Pöschl–Teller well: WKB spectrum and its 1/4 defect

1. Problem and scales

Well: V(x) = −V₀/cosh²(ax), with V₀ > 0, a > 0 and constant mass m. Energies are measured from V(±∞) = 0; bound levels have E < 0 and are numbered n = 0, 1, 2, …

The inputs ħ, m, V₀, a form one energy besides V₀ and one dimensionless strength:

U = ħ²a²/(2m),  g = √(V₀/U) = √(2mV₀)/(ħa).

Hence E/U depends on g and n alone. Write u = ax, E = −Uk² with k > 0, and ν = n + 1/2. The equation becomes

−ψ″ − g² sech²u ψ = −k²ψ.

2. WKB levels

Premise: the leading-order WKB condition for two simple turning points, with action integral

J(k) = ∫ √(g² sech²u − k²) du = νπ,  taken between cosh u = g/k on either side.

The integrand vanishes at the turning points, so differentiation acts on the integrand alone. With s = sinh u,

dJ/dk = −∫ k ds/√(g² − k² − k²s²) = −π.

Since J(g) = 0, J = π(g − k). Therefore

E_n(WKB) = −U(g − ν)²,  for ν < g.

3. Exact levels

Set g² = λ(λ + 1) with λ > 0, and let h_λ = −d²/du² − λ(λ + 1) sech²u. Define A = d/du + λ tanh u and A† = −d/du + λ tanh u. Multiplying out,

A†A = h_λ + λ²,  AA† = h_(λ−1) + λ².

- Aψ = 0 gives ψ = (cosh u)^(−λ), the ground state of h_λ, with eigenvalue −λ².
- The nonzero eigenvalues of A†A and AA† agree, so the remaining bound levels of h_λ are those of h_(λ−1).
- Repetition gives −(λ − n)² while λ − n > 0. It stops when the next potential is zero or repulsive.

With G = √(g² + 1/4), λ = G − 1/2, so

E_n = −U(G − ν)²,  for ν < G.

The WKB formula becomes this result on replacing g² by g² + 1/4, that is, V₀ by V₀ + U/4 = V₀ + ħ²a²/(8m). The shift is made inside the WKB formula; the well itself keeps depth V₀.

4. Error of the unshifted formula

Where both levels exist,

D_n = E_n(WKB) − E_n = U[1/4 − 2ν(G − g)] = U(G − g)(G + g − 2ν) > 0.

WKB binds too weakly. At fixed g, D_n falls as n rises. The relative error

D_n/|E_n| = 1 − [(g − ν)/(G − ν)]²

rises with n, because g − ν shrinks while G − g stays fixed.

5. Large g: deep or wide well, heavy particle

G = g + 1/(8g) − 1/(128g³) + …

Since V″(0) = 2V₀a², the oscillator frequency at the bottom is ω = a√(2V₀/m), and ħω = 2gU. At fixed n,

E_n = −V₀ + νħω − U(ν² + 1/4) + Uν/(4g) + O(U/g³).

WKB gives the first two terms and −Uν². It misses −U/4, so

D_n = (U/4)(1 − ν/g) + O(U/g³).

The absolute error tends to U/4. Relative to V₀ it tends to zero as 1/(4g²).

How does the WKB error approach U/4 as the well gets stronger? The plot shows D_n/U against g for n = 0, 1 and 2, where a level that has not yet opened, exact or WKB, is counted as zero energy. Each curve rises towards 1/4 once its exact level has opened, and at a given g the error is smaller for higher n.

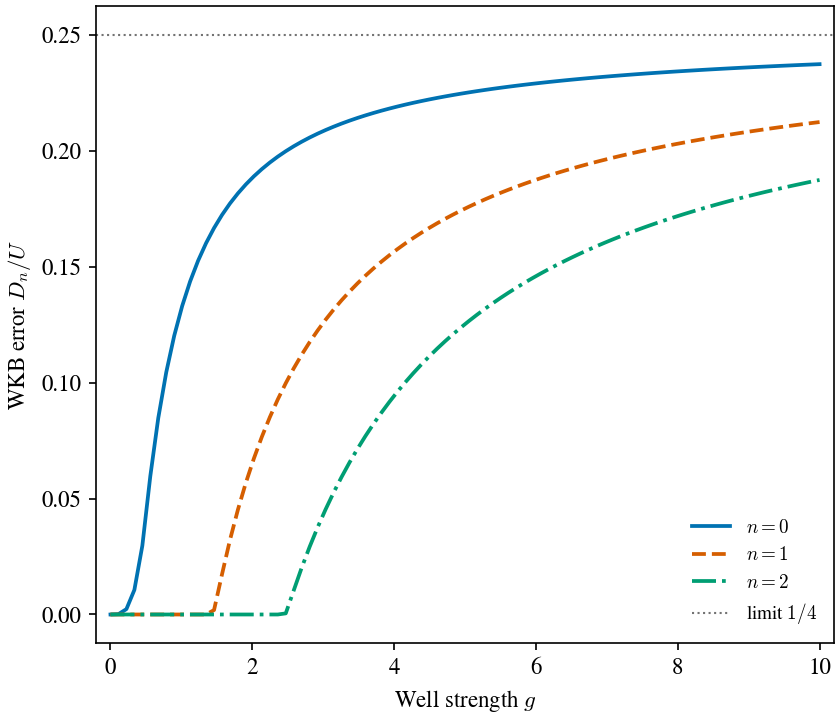

6. Small g: shallow or narrow well, light particle

G − 1/2 = g² − g⁴ + …, hence

E₀ = −Ug⁴(1 − 2g² + …) = −[2mV₀²/(ħ²a²)](1 − 2g² + …).

WKB has no level for g ≤ 1/2; the exact well has one for every g > 0 in this range.

Delta limit: hold the area S = ∫|V|dx = 2V₀/a fixed and let a → ∞. Then g² = mS/(ħ²a) → 0 and

E₀ → −mS²/(2ħ²), with leading correction factor 1 − 2mS/(ħ²a).

7. Each parameter in turn, ground level

Other parameters are held fixed. The last column is the leading zero-point energy E₀ + V₀.

Parameter | shallow side | leading |E₀| | deep side | leading E₀ + V₀
V₀ | V₀ → 0 | ∝ V₀² | V₀ → ∞ | ∝ V₀^(1/2)
a | a → ∞ | ∝ a⁻² | a → 0 | ∝ a
m | m → 0 | ∝ m | m → ∞ | ∝ m^(−1/2)

8. Levels near their opening

Put g² = n(n + 1) + η with small η > 0. Then G² = ν² + η and

E_n = −U[η²/(4ν²)][1 − η/(2ν²) + …].

For WKB, g² = ν² + (η − 1/4). Its level obeys the same law with η replaced by η − 1/4, and opens late:

exact opening: V₀ = n(n + 1)U;  WKB opening: V₀ = ν²U.

The delay in depth is U/4 for every n. In g it is ν − √(ν² − 1/4), which tends to 1/(8ν) for large n.

9. Crossovers

(a) Shallow to deep. G has branch points at g = ±i/2. Its series in g converges for g < 1/2, and its series in 1/g for g > 1/2. The boundary g = 1/2 means

V₀ = ħ²a²/(8m),  or a = √(8mV₀)/ħ,  or m = ħ²a²/(8V₀).

(b) WKB error equal to half the binding energy. Setting D_n/|E_n| = 1/2 gives

g − ν = (1 + √2)(G − g).

The left side rises with g and the right side falls, so each n has one crossover. For n = 0 it lies at g = 0.834. For large n, g − ν tends to (1 + √2)/(8ν).

10. Numbers: model of a delta-doped Si well

The smooth well above stands for the confining potential. Assumed parameters: mass 0.9 mₑ along the confinement direction, depth V₀ = 100 meV, length 1/a = 2 nm. All results belong to this model.

U = 10.6 meV,  g = 3.07,  G = 3.11.

Both formulas give three levels. Energies in meV:

n | WKB | exact | D_n | (U/4)(1 − ν/g) | D_n/|E_n| in %
0 | −70.1 | −72.3 | 2.22 | 2.22 | 3.07
1 | −26.2 | −27.6 | 1.36 | 1.35 | 4.94
2 | −3.49 | −3.99 | 0.508 | 0.494 | 12.7

All three levels lie on the small-error side of crossover (b).

Crossover (a) at fixed m and a: V₀ = 2.65 meV. At fixed m and V₀: 1/a = 0.325 nm.

Crossover (b) for n = 0 at fixed m and a: V₀ = 7.36 meV.

Fourth level, n = 3: it opens at V₀ = 127 meV exactly and at 130 meV in WKB. Between these depths WKB misses it.

Shallow case: reduce the assumed depth to 1 meV, with m and a unchanged. Then g = 0.307, below 1/2, and WKB has no level. The ground level in three forms:

leading term −Ug⁴: −0.0945 meV
with correction −Ug⁴(1 − 2g²): −0.0766 meV
exact: −0.0800 meV

Adding U/4 to the depth in the WKB formula reproduces the exact value here too, since the identity G² = g² + 1/4 holds for every g.